Depolarisation dispersion from two perpendicularly polarised states

1. Premises and conventions

In Stokes Raman scattering on a fundamental, a molecule takes a photon of energy ε_L = ħω_L from a laser beam, emits a photon of energy ε_L − ħΩ, and is left with one quantum in a vibration of angular frequency Ω. Let the laser be linearly polarised along the real unit vector u. The scattered light is collected in a direction perpendicular to u and passes an analyser that transmits the polarisation along the real unit vector s. Setting s parallel and then perpendicular to u gives the intensities I∥ and I⊥, and the depolarisation ratio is defined as

ρ = I⊥/I∥.   (1)

The dependence of ρ on ε_L is called depolarisation dispersion. We derive it from the following premises.

(a) The molecules are identical and scatter independently, so that their intensities add. Their orientations are uniformly distributed and do not change during a scattering event.

(b) The scattering is described in the electric-dipole approximation by the Kramers–Heisenberg–Dirac tensor α, of which the resonant term is retained. Fields vary as exp(−iωt). One molecule scatters an intensity K|s·α·u|², where the factor K is independent of the directions u and s.

(c) The states are products of an electronic and a vibrational factor, and the electronic transition moments are real and independent of the nuclear coordinates (Condon approximation). The electronic ground state is nondegenerate and totally symmetric, and the molecule starts in its lowest vibrational level.

(d) One totally symmetric harmonic mode is included. It has the same frequency Ω in all electronic states, and its equilibrium position is displaced on excitation. No vibration couples one excited state to another or splits a degenerate state.

(e) Two excited electronic states contribute, with perpendicular transition moments. All vibronic levels of a state e have the same half width at half maximum, Γ_e > 0, expressed as an energy.

Premise (e) is treated in two forms, with x, y and z denoting axes fixed in the molecule. In case I both states are nondegenerate, one polarised along x and the other along z. In case II the molecule has a threefold or higher symmetry axis z; one state is nondegenerate and polarised along z, and the other is doubly degenerate and polarised in the xy plane.

2. The form of the scattering tensor

Let |0⟩ and |1⟩ be the two lowest vibrational states of the electronic ground state, and |v,e⟩ the vibrational states of the excited state e, all with real wavefunctions. Let ε_e be the energy of the 0–0 transition and μ_ei the components of the transition moment. Premises (b) and (c) allow the transition moments to be taken outside the vibrational sum:

α_ij = Σ_e μ_ei μ_ej f_e(ε_L),   (2)

f_e(ε_L) = Σ_v ⟨1|v,e⟩⟨v,e|0⟩ / (ε_e + vħΩ − ε_L − iΓ_e).   (3)

The tensor (2) is complex and symmetric. A state polarised along one coordinate axis contributes to the diagonal element belonging to that axis and to no other element. Write μ_x and μ_z for the magnitudes of the two transition moments and define

a = μ_x² f_x(ε_L),   b = μ_z² f_z(ε_L).

In case I we then have α_xx = a, α_zz = b and α_yy = 0. In case II the two components of the degenerate state can be chosen with transition moments along x and y. Symmetry gives them the same energy, width and magnitude of transition moment, and the same displacement along a totally symmetric mode, so that α_yy = α_xx. Thus

α = diag(a, 0, b) in case I,   α = diag(a, a, b) in case II.   (4)

The problem now has two parts: to find a and b as functions of ε_L, and to find ρ as a function of a and b.

3. The amplitude of one excited state

Let d and d† be the lowering and raising operators of the mode in the ground state, and Q = (d + d†)/√2 its dimensionless coordinate. By premise (d) the vibrational Hamiltonian of state e, measured from the initial level, is

H_e = ε_e + ħΩ(d† − λ_e)(d − λ_e).

Its potential minimum lies at Q = √2 λ_e. The real number λ_e carries the sign of the displacement, and S_e = λ_e² is the Huang–Rhys factor. We drop the index e on λ, S and Γ while one state is being considered.

The ladder operators of H_e are d − λ and d† − λ, so that |v,e⟩ = (d† − λ)|v−1,e⟩/√v. Because ⟨0|d† = 0, projection on ⟨0| gives

⟨0|v,e⟩ = −(λ/√v) ⟨0|v−1,e⟩.   (5)

The Franck–Condon factors P_v = ⟨0|v,e⟩² therefore obey P_v = (S/v)P_(v−1). By completeness they add up to 1, which fixes

P_v = exp(−S) S^v/v!.   (6)

For the other overlap in (3) we use ⟨1| = ⟨0|d and write d as (d − λ) + λ:

⟨1|v,e⟩ = √v ⟨0|v−1,e⟩ + λ⟨0|v,e⟩.

Multiply this by ⟨v,e|0⟩. By (5) the first term becomes −λP_(v−1), and the second is λP_v. With the convention P_(−1) = 0,

⟨1|v,e⟩⟨v,e|0⟩ = λ(P_v − P_(v−1)).   (7)

Insert (7) in (3), and abbreviate the denominator as D_v = ε_e + vħΩ − ε_L − iΓ. In the part containing P_(v−1), shift the summation index by one. Each P_v is then multiplied by 1/D_v − 1/D_(v+1), and since D_(v+1) − D_v = ħΩ,

f_e(ε_L) = λħΩ Σ_v P_v / (D_v D_(v+1)),   (8)

where v runs from 0 to infinity. The amplitude is odd in λ, because the P_v depend on λ². An undisplaced state contributes nothing, and reversing the displacement of one state reverses the sign of b/a.

4. The average over orientations

By premises (a) and (b), the intensity is proportional to

⟨|s·α·u|²⟩ = Σ_ijkl α_ij α_kl* ⟨s_i u_j s_k u_l⟩,

where the brackets now denote the average over orientations. In the molecular frame α is constant, and the pair of vectors u and s rotates rigidly through all orientations. The average ⟨s_i u_j s_k u_l⟩ is thus a fourth-rank tensor invariant under rotations, and every such tensor is a linear combination of the three products of two Kronecker deltas. Ours is also unchanged when i and k are exchanged, so two of the three coefficients are equal:

⟨s_i u_j s_k u_l⟩ = k₁ δ_ik δ_jl + k₂ (δ_ij δ_kl + δ_il δ_jk).   (9)

Two contractions determine k₁ and k₂. Setting k = i and l = j and summing gives (s·s)(u·u) = 1 on the left. Setting j = i and l = k and summing gives (s·u)², which we call η. Hence

9k₁ + 6k₂ = 1,   3k₁ + 12k₂ = η,

with the solution k₁ = (2 − η)/15 and k₂ = (3η − 1)/30.

Define the trace and the squared norm of the tensor,

T = Σ_i α_ii,   N = Σ_ij |α_ij|².

The three delta products in (9) turn α_ij α_kl* into N, |T|² and Σ_ij α_ij α_ji*, in that order. For a symmetric tensor the last sum is again N, and so

⟨|s·α·u|²⟩ = (k₁ + k₂)N + k₂|T|².

The parallel setting has η = 1 and k₁ = k₂ = 1/15. The perpendicular setting has η = 0, k₁ = 2/15 and k₂ = −1/30. The mean intensities per molecule are

I∥ = K(2N + |T|²)/15,   I⊥ = K(3N − |T|²)/30.   (10)

The factor K cancels in (1). For any symmetric tensor other than zero,

ρ = (3N − |T|²)/(4N + 2|T|²) = (3 − κ)/(4 + 2κ),   κ = |T|²/N.   (11)

The derivative dρ/dκ = −10/(4 + 2κ)² is negative, so bounds on κ give bounds on ρ. The smallest possible κ is 0, reached when the trace vanishes. If the tensor is diagonal and at most n of its diagonal elements differ from zero, the Cauchy–Schwarz inequality gives |T|² ≤ nN, with equality when those n elements are equal. Therefore

(3 − n)/(4 + 2n) ≤ ρ ≤ 3/4.   (12)

The lower limit is 1/8 for n = 2 and 0 for n = 3. For n = 1 we have κ = 1 whatever the value of the single element, so that one nondegenerate state gives ρ = 1/3 at every laser energy.

5. Two nondegenerate states

For α = diag(a, 0, b),

N = |a|² + |b|²,   |T|² = |a|² + |b|² + 2 Re(ab*).

The numerator of (11) is 2[|a|² + |b|² − Re(ab*)], and its denominator is 2[3|a|² + 3|b|² + 2 Re(ab*)]. The depolarisation ratio in case I is

ρ_I = (|a|² + |b|² − Re(ab*)) / (3|a|² + 3|b|² + 2 Re(ab*)).   (13)

Together with (8), this gives the dispersion curve. A common complex factor of a and b cancels, so the ratio is determined by

ζ = b/a = r exp(iφ),

where r is the ratio of the moduli and φ the relative phase. Dividing the numerator and denominator of (13) by (|a|² + |b|²)/2 gives

ρ_I = (2 − C)/[2(3 + C)],   C = 2r cos φ/(1 + r²).   (14)

Here C = κ − 1 lies between −1 and 1, and ρ_I decreases as C increases. It follows that

1/8 ≤ ρ_I ≤ 3/4.

The lower bound is reached at a = b, where C = 1, and the upper bound at a = −b, where C = −1. When either state dominates, r tends to zero or infinity, C tends to zero, and ρ_I tends to 1/3. The value 1/3 is also taken for any r if the amplitudes are in quadrature, cos φ = 0. Thus ρ_I exceeds 1/3 where cos φ is negative and lies below 1/3 where it is positive.

The term Re(ab*) is the interference between the two scattering paths. It survives the orientational average although the transition moments are perpendicular, because both paths join the same initial state to the same final state and both contribute to the trace. By (10) it enters I∥/K with the coefficient 2/15 and I⊥/K with the coefficient −1/15. It therefore moves the two intensities in opposite directions and drops out of the combination

I∥ + 2I⊥ = KN/3.

Deleting the interference term amounts to adding the intensities that the two states would scatter separately, and it turns (13) into the constant 1/3. In case I the whole of the dispersion is thus an interference effect. Expansion of (14) for small r gives

ρ_I = 1/3 − (5/9) r cos φ + O(r²).   (15)

A weakly contributing state can change ρ_I in first order in r, while its share of I∥ + 2I⊥ is of second order.

6. A degenerate and a nondegenerate state

For α = diag(a, a, b),

N = 2|a|² + |b|²,   |T|² = 4|a|² + |b|² + 4 Re(ab*).

Now 3N − |T|² = 2|a − b|² and 4N + 2|T|² = 2[8|a|² + 3|b|² + 4 Re(ab*)]. Equation (11) becomes

ρ_II = |a − b|² / (8|a|² + 3|b|² + 4 Re(ab*))
     = (1 + r² − 2r cos φ)/(8 + 3r² + 4r cos φ).   (16)

By (12) with n = 3, this ratio lies between 0 and 3/4. It vanishes at a = b, where the tensor is a multiple of the unit tensor, and it equals 3/4 at b = −2a, where the trace vanishes. It tends to 1/3 when the z-polarised state dominates and to 1/8 when the degenerate state dominates. The last limit agrees with case I at a = b, since a degenerate state by itself supplies two equal diagonal elements.

Without the interference term, (16) would read

ρ₀ = (1 + r²)/(8 + 3r²),   (17)

which rises monotonically from 1/8 to 1/3 as r increases. In case II a change in the relative strength of the two states therefore produces dispersion even without interference, but a value outside the interval from 1/8 to 1/3 requires interference. To find where such values occur, denote the positive denominator in the second line of (16) by G and subtract the two limits:

ρ_II − 1/3 = −5(1 + 2r cos φ)/(3G),
ρ_II − 1/8 = 5r(r − 4 cos φ)/(8G).   (18)

The ratio exceeds 1/3 where r cos φ < −1/2. For r > 0 it falls below 1/8 where cos φ > r/4.

Equations (13) and (16) rest on the tensor forms (4), the intensity law in (b) and the orientational average in (a). They hold at any laser energy at which a and b are not both zero. The harmonic model enters through the values of a and b given by (8).

7. The relative phase between the two bands

A closed form for the phase follows when the displacements are small. To first order in λ we may put P₀ = 1 and drop the other terms of (8):

f_e = λħΩ / [(ε_e − ε_L − iΓ)(ε_e + ħΩ − ε_L − iΓ)].   (19)

The first factor is resonant with the incident photon and the second with the scattered photon. As ε_L rises through the band, the phase of each reciprocal factor increases from 0 to π. The phase of f_e thus advances by 2π in all, and the amplitude has the sign of λ in both far wings.

Let the two states have equal μ, λ and Γ, and let their origins be separated by Δ = ε_z − ε_x. Choose the laser energy midway between the centres of the two Raman resonances,

ε_L = (ε_x + ε_z + ħΩ)/2.

The denominator of (19) is then (Δ/2 + iΓ)² − (ħΩ/2)² for the x state, and the complex conjugate of this for the z state. These denominators are (p + iq)/4 and (p − iq)/4, with

p = Δ² − 4Γ² − (ħΩ)²,   q = 4ΔΓ.

The numerators are equal, so

ζ = (p + iq)/(p − iq),   r = 1,   cos φ = (p² − q²)/(p² + q²).   (20)

Substitution in (14) and (16) gives the midpoint values

ρ_I = (p² + 3q²)/(8p² + 4q²),   ρ_II = 4q²/(15p² + 7q²).   (21)

Both are increasing functions of q²/p², and they are largest when p = 0, that is, when

Δ² = 4Γ² + (ħΩ)².   (22)

At this splitting a = −b, so that ρ_I reaches its upper bound of 3/4 and ρ_II equals 4/7. For Δ → 0 and for |Δ| → ∞ the quotient q/p tends to zero, the amplitudes come into phase, and the midpoint values tend to 1/8 and 0. With equal displacements, destructive interference at the midpoint therefore calls for a splitting that is neither very small nor very large on the scale set by (22).

If the displacements are equal in size and opposite in sign, ζ changes sign, which exchanges p² and q² in cos φ and in (21). Widely separated states then give the midpoint values 3/4 and 4/7. Within this model the depolarisation ratio between two widely separated bands distinguishes displacements of like sign from displacements of opposite sign.

8. Numerical illustration: a model MO₃X anion

Consider a model oxo-halide anion MO₃X of symmetry C₃ᵥ, with z along the M–X bond. Let its charge-transfer band derive from a T₂ state of the tetrahedral parent MO₄. The three components of T₂ transform as x, y and z. Replacing one oxygen atom by X leaves a threefold axis, and the state splits into an A₁ state polarised along z and an E state polarised in the xy plane. This is case II, with a belonging to E and b to A₁, and the ratio is given by (16).

All parameters are assumed values of the model, and energies are quoted as wavenumbers. The origin of the E state is placed at 22000 cm⁻¹ and that of the A₁ state at 23800 cm⁻¹. The mode is a totally symmetric M–O stretch of 900 cm⁻¹. Both states are given the half width Γ = 450 cm⁻¹ and the displacement λ = 1. The three transition moments are taken to be equal in magnitude, so they cancel in ζ.

Since λ is not small, we use the full series (8) for a and b. It is summed through v = 15, and the omitted Franck–Condon factors add up to 1.9 × 10⁻¹⁴. The table steps the laser energy by one vibrational quantum. It lists r, cos φ, the ratio ρ_II of the model anion and the ratio ρ₀ without interference. The last column is the ratio ρ_I that the same a and b would give if the lower state were nondegenerate.

ε_L (cm⁻¹)    r       cos φ     ρ_II     ρ₀       ρ_I
20200         0.36    0.99      0.043    0.135    0.189
21100         0.24    0.94      0.067    0.129    0.230
22000         0.14    0.15      0.120    0.126    0.322
22900         0.45    -0.76     0.260    0.140    0.528
23800         1.49    -0.65     0.479    0.220    0.543
24700         1.63    -0.06     0.247    0.229    0.348
25600         2.72    0.41      0.179    0.278    0.266
26500         3.20    0.57      0.165    0.290    0.252
27400         2.97    0.77      0.120    0.285    0.221

In the first two rows the laser lies below both origins and the amplitudes are nearly in phase. The condition cos φ > r/4 is met, and ρ_II is below 1/8, in a range that two nondegenerate states cannot reach. At the origin of the E state the degenerate state dominates, with r = 0.14, and ρ_II = 0.120 is close to its limit of 1/8.

At the origin of the A₁ state the laser is also resonant with the level v = 2 of the E state, and the two amplitudes are comparable. Here r cos φ = -0.97, which is below −1/2, so by (18) the ratio exceeds 1/3. Maximising (16) between 22900 and 24700 cm⁻¹ locates the peak of the dispersion curve at 23737 cm⁻¹, with ρ_II = 0.483. At that energy the sum of the separate intensities would give ρ₀ = 0.211. The interference of the E and A₁ amplitudes thus raises the depolarisation ratio of the model anion above the value that either state gives alone.

At which laser energies does interference carry the ratio outside the interval from 1/8 to 1/3? The plot shows ρ_II, ρ₀ and ρ_I against ε_L, calculated from (8) with Γ = 450 cm⁻¹, λ = 1 and a vibrational quantum of 900 cm⁻¹. While ρ₀ stays inside the interval, ρ_II rises above it around the A₁ origin and falls below it in both wings; ρ_I also exceeds 1/3 near the A₁ origin but never drops below 1/8.

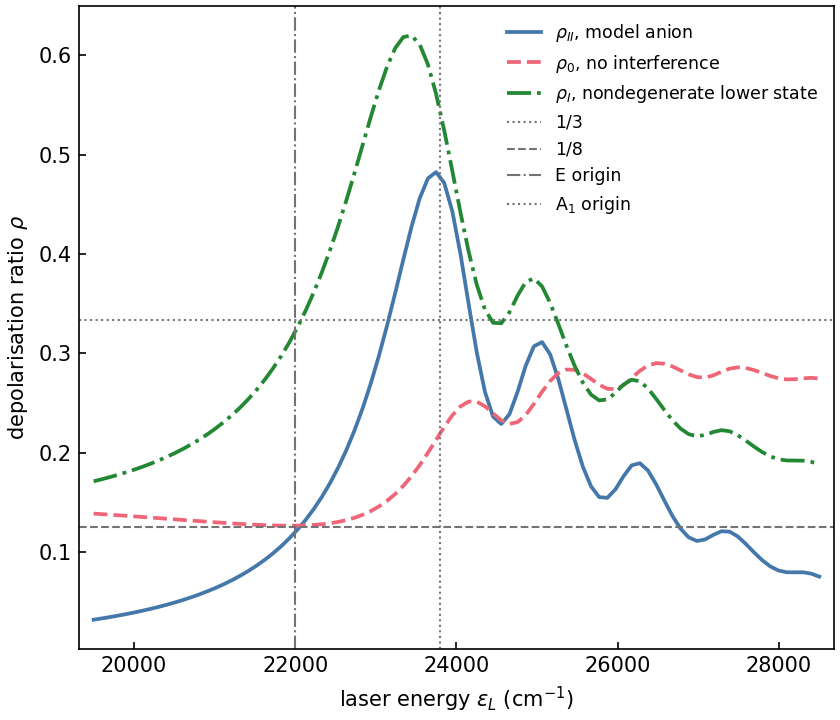

